## Appendix: Difference step and forcing term in Jacobian-free Newton–Krylov mixing

### Premises and scales

Self-consistency means $F(x)=0$, with $F$ the output minus the input potential $x$. Norms derive from an inner product. On a convex region containing all evaluation points, let the Jacobian obey $\|J(x)-J(y)\|\le M\|x-y\|$ and $\|J^{-1}\|\le\beta$, and the computed residual $\|\tilde F-F\|\le\delta$. Other arithmetic is taken as exact.

If $x$ and $F$ have units $X$ and $\Phi$, then $\beta$, $M$, $\delta$ have units $X/\Phi$, $\Phi/X^2$, $\Phi$. They form one independent dimensionless group and reduce the residual $r=\|F\|$:

$$\epsilon=\beta^2M\delta,\qquad u=\beta^2Mr.$$

### Difference step

For unit $v$, the Taylor remainder is at most $Mh^2/2$ and two evaluations add at most $2\delta$, so

$$\left\|\frac{\tilde F(x+hv)-\tilde F(x)}{h}-Jv\right\|\le e=\frac{Mh}{2}+\frac{2\delta}{h}=e_*\cosh\ln\frac{h}{h_*},$$

with minimum $e_*=2\sqrt{\delta M}$ at $h_*=2\sqrt{\delta/M}$. Below $h_*$ noise dominates, $e=(2\delta/h)[1+(h/h_*)^2]$; above it curvature dominates, $e=(Mh/2)[1+(h_*/h)^2]$.

### One Newton step

Suppose at most $m$ orthonormal Krylov vectors $v_j$, with difference quotients $w_j$, yield a step $s=\sum_jy_jv_j$ satisfying $\|\tilde F+\sum_jy_jw_j\|\le\eta\|\tilde F\|$, where $0\le\eta<1$ is the forcing term. The Cauchy–Schwarz inequality gives

$$\|F+Js\|\le\eta r+(1+\eta)\delta+\sqrt m\,e\|s\|.$$

Assume $\mu=\sqrt m\,\beta e<1$ and define $\kappa=(1+\eta)/(1-\mu)$. Then $\|s\|\le\beta(r+\|F+Js\|)$ implies $\|s\|\le\beta\kappa(r+\delta)$. Adding the remainder $M\|s\|^2/2$ bounds the new residual:

$$u'\le g(u)=(\kappa-1)u+\kappa\epsilon+\tfrac12\kappa^2(u+\epsilon)^2.$$

Henceforth $h=h_*$, so $\mu=2\sqrt{m\epsilon}$.

### Regimes

**No noise.** As $\delta\to0$, $r'\le\eta r+Cr^2$ with $C=(1+\eta)^2\beta^2M/2$. For fixed $\eta$ the linear term dominates below $u=2\eta/(1+\eta)^2$. Choosing $\eta=u/2$ gives quadratic convergence: $g=u^2+u^3/2+u^4/8$.

**Small forcing term.** The linear coefficient is $\kappa-1=(\eta+\mu)/(1-\mu)$. Lowering $\eta$ below the crossover $\mu=2\beta\sqrt{m\delta M}$ therefore gains at most a factor of two.

**Weak noise.** For $\eta=u/2$ and $u$ of order $\sqrt\epsilon$,

$$g=(u^2+\mu u+\epsilon)(1+\mu+u/2)+u\epsilon+O(\epsilon^2).$$

To leading order, the bound turns from quadratic to linear at $u=\mu$, and from linear to constant at $u=\epsilon/\mu$. Their ratio, $4m$, is independent of precision.

**Strong noise or large forcing term.** For fixed $\eta$, put $z=\kappa(u+\epsilon)$ and $a=2/\kappa-1$. Then $g-u=z^2/2-az+2\epsilon$, so a decrease is guaranteed between

$$u_\pm=\frac{a\pm\sqrt{a^2-4\epsilon}}{\kappa}-\epsilon.$$

This interval exists when $a>2\sqrt\epsilon$, that is,

$$\sqrt\epsilon<\frac{1-\eta}{2(1+\eta)+4\sqrt m}.$$

For $\epsilon\ll a^2$ at fixed $\kappa$, the floor and the upper edge are

$$u_-=\frac{\kappa\epsilon}{2-\kappa}+\frac{2\kappa^2\epsilon^2}{(2-\kappa)^3}+O(\epsilon^3),$$

$$u_+=\frac{2(2-\kappa)}{\kappa^2}-\frac{4-\kappa}{2-\kappa}\,\epsilon+O(\epsilon^2).$$

### Model of the Cu atom

Let $x$ be the screening potential on a radial grid, with the root-mean-square norm. Assume a potential scale $V=$ 3000 eV, $M=$ 0.05 eV$^{-1}$, $\beta=$ 2, $m=$ 10, and double-precision roundoff amplified by $A=$ 10, so that $\delta=2^{-53}AV$. The results belong to this model.

| Quantity | Value |
|---|---|
| Noise $\delta$ | 3.33 × 10⁻¹² eV |
| Group $\epsilon$ | 6.66 × 10⁻¹³ |
| Step $h_*$ | 1.63 × 10⁻⁵ eV |
| Product error $e_*$ | 8.16 × 10⁻⁷ |
| Forcing crossover $\mu$ | 5.16 × 10⁻⁶ |
| Quadratic-to-linear residual | 2.58 × 10⁻⁵ eV |
| Linear-to-constant residual | 6.45 × 10⁻⁷ eV |

For $\eta=$ 0.1, decrease is guaranteed from $r=$ 7.44 eV down to 4.07 × 10⁻¹² eV. Since $g$ increases with $u$, iterating it from $r=$ 2 eV bounds later residuals (in eV):

| Step | $\eta=$ 0.1 | $\eta=u/2$ |
|---|---|---|
| 2 | 0.125 | 0.210 |
| 4 | 0.00146 | 1.63 × 10⁻⁵ |
| 5 | 1.47 × 10⁻⁴ | 1.41 × 10⁻¹⁰ |
| 6 | 1.47 × 10⁻⁵ | 3.33 × 10⁻¹² |

After six steps the bound for $\eta=u/2$ lies within one percent of $\delta$.

The bound $g/(\beta^2M)$ on the next residual is plotted against the present residual $r$ for this model, with $h=h_*$ and either $\eta=$ 0.1 or $\eta=u/2$; a decrease is guaranteed wherever a curve lies below the line $r'=r$. For fixed $\eta$ the bound is linear over most of the range and crosses that line at 4.07 × 10⁻¹² eV and 7.44 eV. For $\eta=u/2$ it falls quadratically down to about 2.58 × 10⁻⁵ eV, passes through a short linear stretch, and levels off toward the noise $\delta$ below about 6.45 × 10⁻⁷ eV.

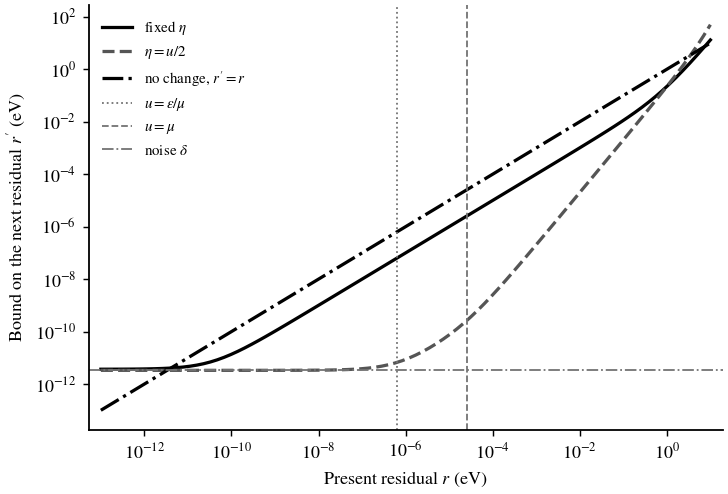

